I consider a system that is prepared in a pure state $|\psi\rangle$, coupled to a measuring device, and then tested projectively for a pure state $|\phi\rangle$. The runs that pass this test are the \emph{kept} runs, and $S$ is their fraction among all runs. Both states are normalised, I assume $\langle\phi|\psi\rangle\neq0$, and the system has no evolution of its own between the steps. A projective measurement is a set of mutually orthogonal projectors $P_k$ that sum to the identity. By the Born and L\"uders rules it gives the outcome $k$ with probability $\langle\psi|P_k|\psi\rangle$ and leaves the system in the state $P_k|\psi\rangle$, normalised.

\section*{Problem 1. Probabilities between two selections}

Find the probability $p_k$ of the outcome $k$ among the kept runs, and express it through the weak values
\begin{equation}
w_k=\frac{\langle\phi|P_k|\psi\rangle}{\langle\phi|\psi\rangle}.
\end{equation}

\paragraph{Solution.} I multiply the probability of the outcome $k$ by the probability that the state it leaves passes the test. The normalisation of that state cancels the first factor, so the joint probability is $|\langle\phi|P_k|\psi\rangle|^2$. Summing over $k$ gives $S$, and dividing by $S$ gives the Aharonov--Bergmann--Lebowitz (ABL) rule:
\begin{equation}\label{abl}
S=|\langle\phi|\psi\rangle|^2\sum_l|w_l|^2,\qquad p_k=\frac{|w_k|^2}{\sum_l|w_l|^2}.
\end{equation}
The weak values sum to 1, so the denominator cannot vanish. They are linear in the projector: replacing $P_1$ and $P_2$ by their sum replaces $|w_1|^2+|w_2|^2$ by $|w_1+w_2|^2$. Hence $p_k$ depends on the whole measurement, whereas $w_k$ is fixed by $P_k$ and the two states.

\section*{Problem 2. The three boxes}

The orthonormal states $|A\rangle,|B\rangle,|C\rangle$ describe a particle in one of three boxes, with projectors $P_j=|j\rangle\langle j|$. Take
\begin{equation}\label{states}
|\psi\rangle=\frac{|A\rangle+|B\rangle+|C\rangle}{\sqrt3},\qquad
|\phi\rangle=\frac{|A\rangle+|B\rangle-|C\rangle}{\sqrt3}.
\end{equation}
Opening box $j$ alone means measuring $\{P_j,1-P_j\}$; opening all three means measuring $\{P_A,P_B,P_C\}$. Find the probabilities in the kept runs, and decide whether they can describe a position that the opening merely reveals.

\paragraph{Solution.} The overlap is $\langle\phi|\psi\rangle=1/3$, and the amplitudes $\langle\phi|P_j|\psi\rangle$ are $1/3$, $1/3$ and $-1/3$. Therefore
\begin{equation}
w_A=1,\qquad w_B=1,\qquad w_C=-1.
\end{equation}
The complement $1-P_j$ has the weak value $1-w_j$, and \eqref{abl} gives:
\begin{center}
\begin{tabular}{lccc}
opened & weak values & probability of finding & $S$\\ \hline
$A$ alone & $1,\ 0$ & $1$ & $1/9$\\
$B$ alone & $1,\ 0$ & $1$ & $1/9$\\
$C$ alone & $-1,\ 2$ & $1/5$ & $5/9$\\
all three & $1,\ 1,\ -1$ & $1/3$ each & $1/3$
\end{tabular}
\end{center}
The first two rows are the three-box paradox. Suppose that the particle sits in one box in each run, that opening reports this box faithfully, and that neither the box nor the result of the final test depends on what I open. The kept runs are then the same for both choices, and the two probabilities add to at most 1. They add to 2, so these premises cannot hold together.

In the quantum calculation the choice decides which runs are kept. Not finding the particle in $A$ leaves $(|B\rangle+|C\rangle)/\sqrt2$, which is orthogonal to $|\phi\rangle$, so all those runs are discarded. Opening all three leaves $|B\rangle$ or $|C\rangle$ instead, and each passes the test with probability $1/3$.

\section*{Problem 3. A pointer of arbitrary strength}

A pointer with coordinate $x$ starts with the wave function
\begin{equation}
G(x)=(2\pi\sigma^2)^{-1/4}e^{-x^2/4\sigma^2}.
\end{equation}
The coupling translates it by $d>0$ on the range of a projector $P$ and leaves it in place on the range of $1-P$. Find the mean reading $q=\langle x\rangle/d$ in the kept runs, and evaluate it for the boxes.

\paragraph{Solution.} The coupling produces $P|\psi\rangle G(x-d)+(1-P)|\psi\rangle G(x)$. I project on $\langle\phi|$ and write $w$ for the weak value of $P$, which leaves the unnormalised pointer state
\begin{equation}\label{pointer}
\langle\phi|\psi\rangle\,\bigl[w\,G(x-d)+(1-w)\,G(x)\bigr].
\end{equation}
Completing the square gives $G(x)G(x-d)=D\,G(x-d/2)^2$, where
\begin{equation}\label{overlap}
D=e^{-d^2/8\sigma^2}.
\end{equation}
The two pointer states thus have the overlap $D$, and the matrix element of $x$ between them is $dD/2$. With $K=\mathrm{Re}[w^*(1-w)]=\mathrm{Re}\,w-|w|^2$, the first moment divided by the squared norm is
\begin{equation}\label{mean}
q=\frac{|w|^2+DK}{|w|^2+|1-w|^2+2DK}.
\end{equation}
In the strong limit, $D\to0$, this is the ABL probability. In the weak limit, $D\to1$, the denominator tends to 1 and $q\to\mathrm{Re}\,w$: the pointer measures the real part of the weak value.

For box $A$ or $B$ the second term of \eqref{pointer} vanishes, so the pointer is translated by $d$ without distortion at every strength. For box $C$ I have $K=-2$. Hence
\begin{equation}\label{single}
q_A=q_B=1,\qquad q_C=\frac{1-2D}{5-4D}.
\end{equation}
The reading $q_C$ runs from $1/5$ in the strong limit to $-1$ in the weak limit. It is negative for $D>1/2$, that is, for $d/\sigma<\sqrt{8\ln2}=2.35$.

\section*{Problem 4. Certainty and weak values}

Show that the outcome of $\{P,1-P\}$ is certain in the kept runs if and only if the weak value of $P$ is 0 or 1. Examine whether the real part of $w$ suffices and whether the statement extends to more outcomes. Find the smallest dimension that allows the paradox.

\paragraph{Solution.} For two outcomes \eqref{abl} reads
\begin{equation}
p=\frac{|w|^2}{|w|^2+|1-w|^2},\qquad 1-p=\frac{|1-w|^2}{|w|^2+|1-w|^2}.
\end{equation}
The denominator is positive, so each fraction vanishes if and only if its numerator does. For pure, non-orthogonal initial and final states I have therefore proved
\begin{equation}\label{theorem}
p=1\iff w=1,\qquad p=0\iff w=0.
\end{equation}

The real part does not suffice. For real $y\neq0$ I take $|\psi\rangle\propto|A\rangle+|B\rangle$ and $\langle\phi|\propto(1+iy)\langle A|-iy\langle B|$. Then $P_A$ has the weak value $1+iy$, but $p=(1+y^2)/(1+2y^2)<1$.

With more outcomes one direction survives. If $p_k=1$, all the other weak values vanish by \eqref{abl}, and the sum rule gives $w_k=1$. The converse fails: with all three boxes open, $w_A=1$ and $p_A=1/3$.

Finally, let two orthogonal projectors $P_1$ and $P_2$ each be found with certainty when measured alone. By \eqref{theorem} both have the weak value 1, so $1-P_1-P_2$ has the weak value $-1$ and is a nonzero projector. The paradox thus forces a negative weak value and needs at least three dimensions, and \eqref{states} attains this minimum.

\section*{Problem 5. Two pointers in the same run}

Couple one pointer of Problem 3 to $P_A$ and a second, identical one to $P_B$. Find their mean readings for the states \eqref{states}.

\paragraph{Solution.} Box $j$ becomes correlated with a state $|m_j\rangle$ of the device, and the final test leaves the device in the unnormalised state
\begin{equation}\label{meter}
\tfrac13\bigl(|m_A\rangle+|m_B\rangle-|m_C\rangle\bigr),
\end{equation}
whose squared norm is $S$. Here the three wave functions are $G(x_1-d)G(x_2)$, $G(x_1)G(x_2-d)$ and $G(x_1)G(x_2)$. Their overlaps are $\langle m_A|m_B\rangle=D^2$ and $\langle m_A|m_C\rangle=\langle m_B|m_C\rangle=D$. The matrix elements of $x_1/d$ between $m_A$ and $m_A,m_B,m_C$ are $1$, $D^2/2$ and $D/2$, and those that do not involve $m_A$ vanish. By symmetry both pointers have the same mean reading $q_{AB}$, and I obtain
\begin{equation}\label{double}
S_{AB}=\frac{3-4D+2D^2}{9},\qquad q_{AB}=\frac{1-D+D^2}{3-4D+2D^2}.
\end{equation}
For $D\to1$ both readings tend to 1 in one and the same set of runs. For $D\to0$ the three device states become orthogonal, so the device opens all three boxes, and both readings tend to $1/3$. Since
\begin{equation}
2q_{AB}-1=\frac{2D-1}{1+2(1-D)^2},
\end{equation}
the two readings add to more than 1 for $D>1/2$, the same range in which $q_C$ is negative.

\section*{Problem 6. What opening one box requires}

A detector for box $A$ acts as $|j\rangle|m\rangle\to|j\rangle|m_j\rangle$, with normalised $|m_j\rangle$ and with $|m_A\rangle$ orthogonal to the other two. It reports ``found'' on projection onto $|m_A\rangle$. Find the probability of this report in the kept runs as a function of $\gamma=\langle m_B|m_C\rangle$.

\paragraph{Solution.} The kept state is again \eqref{meter}. Its component along $|m_A\rangle$ has the squared norm $1/9$, and the remainder has the squared norm $(2-2\,\mathrm{Re}\,\gamma)/9$. Therefore
\begin{equation}\label{leak}
p_A=\frac{1}{3-2\,\mathrm{Re}\,\gamma}.
\end{equation}
Certainty requires $\gamma=1$, which means $|m_B\rangle=|m_C\rangle$, phase included. For $\gamma=0$ the probability is $1/3$, even if the record that separates $B$ from $C$ is never read. The coupling preserves the population of each box for every $\gamma$, so being a non-demolition measurement of the box is not sufficient. The detector must also preserve the coherence between the two closed boxes.

\section*{Problem 7. A projector coupling for a transmon}

Model an Al transmon by
\begin{equation}
H_q=4E_C\hat N^2-E_J\cos\theta,\qquad[\theta,\hat N]=i,
\end{equation}
where $\theta$ is the junction phase, $\hat N$ the number of transferred Cooper pairs, and the Josephson energy $E_J$ is much larger than the charging energy $E_C$. Couple it to a resonator of frequency $\omega_r$, and find the $\omega_r$ at which the resonator responds to the ground level without distinguishing the next two.

\paragraph{Solution.} I treat $\theta$ as an unbounded coordinate near zero, expand the cosine to fourth order, and put $\theta=(2E_C/E_J)^{1/4}(b+b^\dagger)$ with $[b,b^\dagger]=1$. The quadratic part is an oscillator with the quantum $\sqrt{8E_JE_C}$, and the quartic part is $-E_C(b+b^\dagger)^4/12$. I keep the latter to first order in the energies. With $\langle j|(b+b^\dagger)^4|j\rangle=6j^2+6j+3$, the levels measured from the ground level are
\begin{equation}
E_j/\hbar=j\omega_q-\tfrac12\eta\,j(j-1),\qquad
\hbar\omega_q=\sqrt{8E_JE_C}-E_C,\qquad\hbar\eta=E_C.
\end{equation}
My model consists of these levels, the resonator energy $\hbar\omega_ra^\dagger a$ with photon annihilator $a$, and the rotating-wave coupling $\hbar g(a^\dagger b+ab^\dagger)$ with harmonic matrix elements. I take the detuning $\Delta=\omega_q-\omega_r$ negative.

The coupling conserves $j+n$, where $n$ is the photon number. At fixed $j+n$ the uncoupled energies fall strictly with $j$, so non-degenerate perturbation theory applies. I assume $g\sqrt{n+1}\ll|\Delta|$ for the occupied photon numbers and keep energies to second order and states to zeroth order in $g$. The state $|j,n\rangle$ couples to $|j-1,n+1\rangle$ and $|j+1,n-1\rangle$, so its frequency shifts by
\begin{equation}
\frac{g^2j(n+1)}{\Delta-(j-1)\eta}-\frac{g^2(j+1)n}{\Delta-j\eta},
\end{equation}
with the first term absent for $j=0$. The coefficient of $n$ is the shift $s_j$ of the resonator frequency when the transmon is in level $j$:
\begin{equation}\label{shifts}
s_0=-\frac{g^2}{\Delta},\qquad
s_j=-\frac{g^2(\Delta+\eta)}{(\Delta-j\eta)\,[\Delta-(j-1)\eta]}\quad(j\geq1).
\end{equation}
At $\Delta=-\eta$, that is, at $\omega_r=\omega_q+\eta$, both $s_1$ and $s_2$ vanish. I pass to a frame that rotates with $\omega_r$ and with the transmon levels, including their $n$-independent shifts. What remains of the Hamiltonian is
\begin{equation}\label{coupling}
H=\hbar\chi\,|0\rangle\langle0|\,a^\dagger a,\qquad\chi=g^2/\eta.
\end{equation}
Levels 1 and 2 leave the resonator in the same state, which is the condition $\gamma=1$ of Problem 6.

\section*{Problem 8. The three boxes in the transmon}

Identify $A,B,C$ with the levels $0,1,2$. Take the assumed parameters $E_J/h=15$ GHz, $E_C/h=0.25$ GHz and $g/2\pi=5$ MHz; all the numbers below belong to this model. Assume no loss or dephasing, and ideal, instantaneous preparations, level rotations and readouts in the rotating frame. Build the openings from \eqref{coupling} and find the readings for the states \eqref{states}.

\paragraph{Solution.} The transitions $0\to1$ and $1\to2$ lie at 5.227 GHz and 4.977 GHz. The resonator must lie at 5.477 GHz, and then $\chi/2\pi=100$ kHz.

As the pointer I use the quadrature $X=(a+a^\dagger)/2$, in which a coherent state $|z\rangle$ has the wave function
\begin{equation}\label{coherent}
\xi_z(X)=(2/\pi)^{1/4}\exp\bigl(-X^2+2zX-\tfrac12z^2-\tfrac12|z|^2\bigr).
\end{equation}
I prepare $|\beta\rangle$ with real $\beta>0$ and mean photon number $\bar n=\beta^2$, and wait for $\tau=\pi/\chi=5$ $\mu$s. In level 0 the $n$-photon component acquires the factor $(-1)^n$, which turns $|\beta\rangle$ into $|-\beta\rangle$. In levels 1 and 2 nothing changes. With $x=\beta-X$ this is the pointer of Problem 3 with $\sigma=1/2$ and $d=2\beta$, so \eqref{overlap} becomes
\begin{equation}
D=e^{-2\bar n}.
\end{equation}
The photon number sets the strength of the measurement. To open $B$ or $C$, I exchange that level with level 0 before and after the wait. To realise Problem 5, I open $A$, read $X$, prepare $|\beta\rangle$ afresh and open $B$. The final test is a rotation that takes $|\phi\rangle$ to $|0\rangle$, followed by a projective readout of level 0.

Opening level 0 alone or level 1 alone gives $q=1$ and $S=1/9$ at every $\bar n$. The other readings follow from \eqref{single} and \eqref{double}:
\begin{center}
\begin{tabular}{ccccc}
$\bar n$ & $D$ & $q_C$ & $q_{AB}$ & $S_{AB}$\\ \hline
0.01 & 0.9802 & $-0.890$ & 0.980 & 0.111\\
0.25 & 0.6065 & $-0.083$ & 0.581 & 0.146\\
1 & 0.1353 & $0.164$ & 0.354 & 0.277\\
4 & 0.0003 & $0.200$ & 0.333 & 0.333
\end{tabular}
\end{center}
As $\bar n\to0$ the readings for the three levels tend to the weak values $1,1,-1$. The reading for level 2 changes sign at $\bar n=\tfrac12\ln2=0.347$. For large $\bar n$ it tends to $1/5$, and the two pointers used together tend to $1/3$ each.

Putting $D=e^{-2\bar n}$ into \eqref{single} and \eqref{double} gives the whole passage from weak to strong measurement, which I plot against $\bar n$ for the states \eqref{states} and the wait $\tau=\pi/\chi$. Level 0 or level 1 opened alone reads $q_A=q_B=1$ at every strength, whereas the reading $q_{AB}$ for both opened in the same run falls from 1 to $1/3$, and the reading $q_C$ for level 2 rises from $-1$ to $1/5$. At the vertical line, where $D=1/2$, $q_{AB}$ passes through $1/2$ just as $q_C$ passes through zero, so the two joint readings add to more than 1 exactly where $q_C$ is negative.

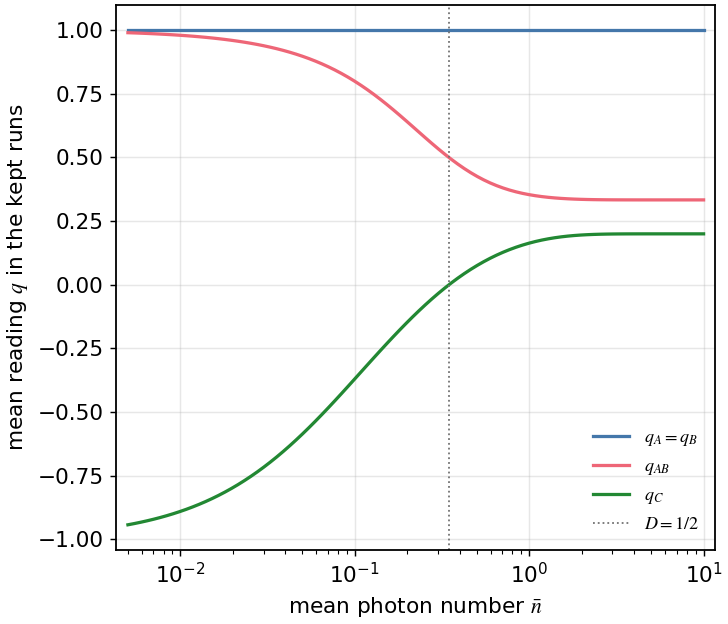

For a decision in a single run I count $X<0$ as ``found''. When level 0 or level 1 is opened alone, the kept resonator state is $|-\beta\rangle$, and integrating $|\xi_{-\beta}|^2$ over $X<0$ gives
\begin{equation}
p=1-\tfrac12\,\mathrm{erfc}\sqrt{2\bar n}.
\end{equation}
At $\bar n=4$ this is 0.99997 for either level, and it tends to 1 as the two pointer states separate.

\section*{Problem 9. A mistuned resonator}

Let $\Delta=-\eta+\delta$ with an assumed error $\delta/2\pi=10$ MHz, and keep $\bar n=4$ and the same $\tau$. With what probability is the transmon now found in level 0 in the kept runs?

\paragraph{Solution.} Level $j$ leaves the resonator in the coherent state with $z_j=\beta e^{-is_j\tau}$, where $s_j$ is given by \eqref{shifts}. From \eqref{coherent}, $\langle u|z\rangle=\exp(u^*z-|u|^2/2-|z|^2/2)$, so
\begin{equation}
\gamma=\langle z_1|z_2\rangle=\exp\bigl[\bar n(e^{i\epsilon}-1)\bigr],\qquad\epsilon=(s_1-s_2)\tau.
\end{equation}
I find $\epsilon=-0.0451$, $|\gamma|=0.9959$ and $\mathrm{Re}\,\gamma=0.9798$. The overlaps of $|z_0\rangle$ with $|z_1\rangle$ and $|z_2\rangle$ have the moduli 0.00036 and 0.00035. Setting these two to zero, I apply \eqref{leak} and get $p_A=0.961$. To check that step I keep the overlaps and integrate the kept state \eqref{meter} numerically with the criterion $X<0$:
\begin{equation}
p_A=\frac{\int_{-\infty}^{0}|\xi_{z_0}+\xi_{z_1}-\xi_{z_2}|^2\,dX}{\int_{-\infty}^{\infty}|\xi_{z_0}+\xi_{z_1}-\xi_{z_2}|^2\,dX}=0.961.
\end{equation}
The two values agree to one part in a thousand.

A phase rotation of level 2 before the final test multiplies $\gamma$ by a phase factor, which I choose to make $\gamma$ real and positive. Equation \eqref{leak} then gives $p_A=1/(3-2|\gamma|)=0.992$. The remaining deficit comes from $|\gamma|<1$: the mistuned resonator carries a partial record of whether the transmon was in level 1 or in level 2.